Optimum conversion in iodine transport of a monosulfide: why half conversion is wrong

1. Premises

Reaction: MS(s) + I₂(g) = MI₂(g) + ½ S₂(g).

• The solid is pure MS at unit activity. The gases are ideal. The reacting gas species of the model are I₂, MI₂ and S₂.
• Pressures are numbers in bar, with a standard pressure of 1 bar, so K is dimensionless.
• Total iodine is fixed: p(I₂) + p(MI₂) = p₀, at the working temperature.
• The gas is stoichiometric, holding one S atom per M atom: p(S₂) = ½ p(MI₂).

Define the conversion x = p(MI₂)/p₀, with 0 < x < 1. Then p(I₂) = p₀(1 − x) and p(S₂) = p₀x/2. The law of mass action gives

K = p(MI₂) √p(S₂) / p(I₂) = √(p₀/2) · x^(3/2)/(1 − x).   (1)

Ampoule model: a tube of length L along z, with the gas in equilibrium with MS at both ends and no reaction in between. Each reacting species diffuses with flux −g dp/dz, where g is one common constant. There is no bulk flow, and an inert buffer gas keeps the total pressure uniform.

In the steady state the net iodine flux vanishes, so p(I₂) + p(MI₂) is uniform. Sulfur and metal travel at equal rates, so p(S₂) − ½ p(MI₂) is uniform too, and zero for the stoichiometric gas. Hence (1) holds at both ends with the same p₀.

The flux of MS is g Δp(MI₂)/L, where Δ means source minus sink. To first order in the step Δ ln K between the ends,

Δp(MI₂) = p₀ r Δ ln K,   with r = dx/d ln K.   (2)

The response is dp(MI₂)/d ln K = p₀r. "Optimum" means the greatest response at fixed p₀, so all comparisons are made at equal Δ ln K.

2. The attempt (WRONG)

(W1) Take the simpler transport reaction A(s) + B(g) = C(g), with p(B) + p(C) = p₀ and x = p(C)/p₀. Here K = x/(1 − x), so r = x(1 − x), which is greatest at x = 1/2.

(W2) For the sulfide, put K′ = K/√p(S₂). Then K′ = x/(1 − x), which has the same form, with I₂ as B and MI₂ as C.

(W3) By analogy, r = x(1 − x) for the sulfide as well. The optimum is half conversion, with r = 1/4.

(W4) Insert x = 1/2 in (1): K = ½ √p₀.

Wrong answer: the optimum lies at p(MI₂) = p₀/2 and K = ½ √p₀, with a peak response of p₀/4.

3. The symptom

Substituting the answer back into (1) shows nothing, because (W4) was obtained from (1). Test the derivative instead. Let c = d ln K/dx = 1/r be the rise in ln K needed per unit of conversion. The optimum is the minimum of c.

The attempt predicts c = 1/[x(1 − x)], with its minimum value 4 at x = 1/2. The logarithmic derivative of (1) is

c(x) = 3/(2x) + 1/(1 − x).   (3)

Evaluate it at two points:

c(1/2) = 3 + 2 = 5,
c(3/5) = 5/2 + 5/2 = 5.

First sign of trouble: the response at half conversion is p₀/5, where p₀/4 was promised.

Second sign: x = 3/5 does just as well as the supposed optimum. Since

d²c/dx² = 3/x³ + 2/(1 − x)³ > 0,

c is strictly convex and lies below 5 everywhere between the two points. Every conversion between 1/2 and 3/5 therefore beats half conversion.

4. The faulty line

The fault is in (W3). Lines (W1) and (W2) are correct, and (W4) is correct arithmetic at the wrong x.

What follows from (W2) is dx/d ln K′ = x(1 − x). Line (W3) reads this as dx/d ln K, which presumes d ln K′ = d ln K. But K′ contains p(S₂) = p₀x/2, and this pressure rises with the conversion:

d ln K′ = d ln K − dx/(2x).   (4)

Part of each rise in ln K is spent on raising the sulfur pressure. The analogy would hold if a reservoir kept p(S₂) constant, which contradicts the premise of a stoichiometric gas.

5. The mended derivation

Insert (4) in dx = x(1 − x) d ln K′ and collect the terms in dx:

[1 + (1 − x)/2] dx = x(1 − x) d ln K.

Hence

r(x) = 2x(1 − x)/(3 − x),   (5)

which is the reciprocal of (3). The symmetric parabola x(1 − x) is multiplied by 2/(3 − x). This factor is below 1 and grows with x, so it lowers the peak and moves it to higher conversion.

Locate the minimum of c, marking values at the optimum by a star:

dc/dx = −3/(2x²) + 1/(1 − x)² = 0,

x*/(1 − x*) = √(3/2).

The positive square root is taken because 0 < x < 1. Solving,

x* = 3 − √6 = 0.551.   (6)

By convexity this is the single minimum of c on the interval. Squaring (1) and using x*²/(1 − x*)² = 3/2 gives K*² = 3x*p₀/4. Equation (5) gives the height of the peak.

Result, with pressures in bar:

p(MI₂)* = (3 − √6) p₀ = 0.551 p₀,
K* = ½ √[(9 − 3√6) p₀] = 0.643 √p₀,
greatest response = (10 − 4√6) p₀ = 0.202 p₀.

Check against the analogy: let the reaction release ν moles of a second gas per mole of MI₂, so that its pressure is νp₀x. Then K is proportional to x^(1+ν)/(1 − x), and c = (1 + ν)/x + 1/(1 − x). The same minimisation gives

x* = √(1 + ν)/[1 + √(1 + ν)].

The limit ν → 0 returns the half conversion of (W1), and ν = 1/2 returns (6). Any ν > 0 puts the optimum above one half.

The plot below shows r, the response divided by p₀, against the conversion for the sulfide, equation (5), and for the attempt, which is the case ν = 0. The attempt's parabola peaks at half conversion with r = 1/4, where the sulfide gives only 1/5. The sulfide curve lies below the parabola throughout and reaches its flat maximum, r = 0.202, at x* = 0.551.

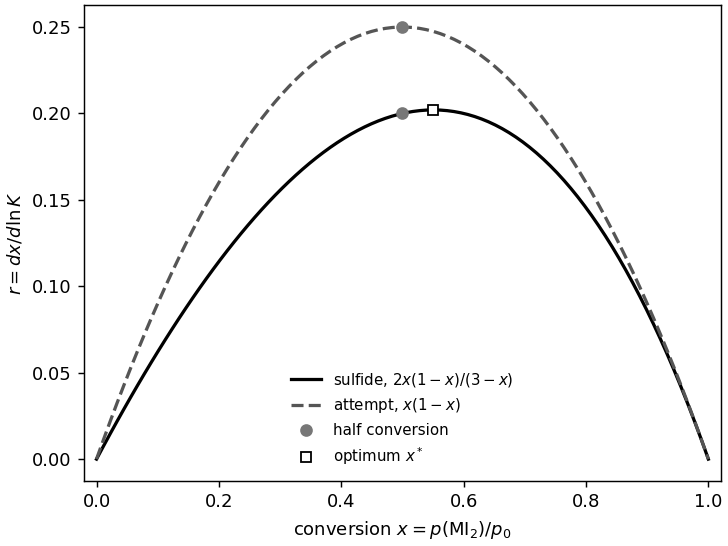

6. Size of the error: ZnS with 0.05 bar iodine in a long ampoule

Take M = Zn and p₀ = 0.05 bar in the model of section 1.

Quantity | half conversion | optimum
p(ZnI₂), bar | 0.0250 | 0.0275
p(I₂), bar | 0.0250 | 0.0225
p(S₂), bar | 0.0125 | 0.0138
K | 0.112 | 0.144
response from (5), bar | 0.01000 | 0.01010

The relative errors do not depend on p₀:

• The ZnI₂ pressure is too low by 9.18 %.
• The target K is too low by 22.2 %.
• The promised peak response, p₀/4 = 0.0125 bar, exceeds the true peak by 23.7 %.
• The response delivered at half conversion falls short of the true peak by 1.01 %.

The last error is the smallest because it is of second order in the offset from x*. Equations (5) and (6) give

r(x*)/r(x) = 1 + (x − x*)²/[x(1 − x)].

The error in ln K is of first order in the offset: it is the integral of c from 1/2 to x*, equal to 0.251.

Finite step. Let the ends differ by Δ ln K = 0.2, placed symmetrically in ln K about the working point, and solve (1) at each end. Centred on K*, the difference Δp(ZnI₂) is 0.002019 bar. Centred on the wrong K, it is 0.001999 bar, whereas (2) with the attempt's r = 1/4 promises 0.002500 bar.

Working temperature. Assume a constant standard reaction enthalpy ΔH° = 140 kJ/mol and entropy ΔS° = 120 J/(mol K). These are model parameters, so the temperatures below belong to the model and are not data for ZnS. With R the gas constant,

ln K = ΔS°/R − ΔH°/(RT),   so   T = ΔH°/(ΔS° − R ln K).

Equal steps in ln K are then equal steps in 1/T, and the source is the hotter end. The optimum lies at 1028.4 K and half conversion at 1012.9 K. In this model the slip sets the ampoule 15.5 K too cold and costs 1.0 % of the response.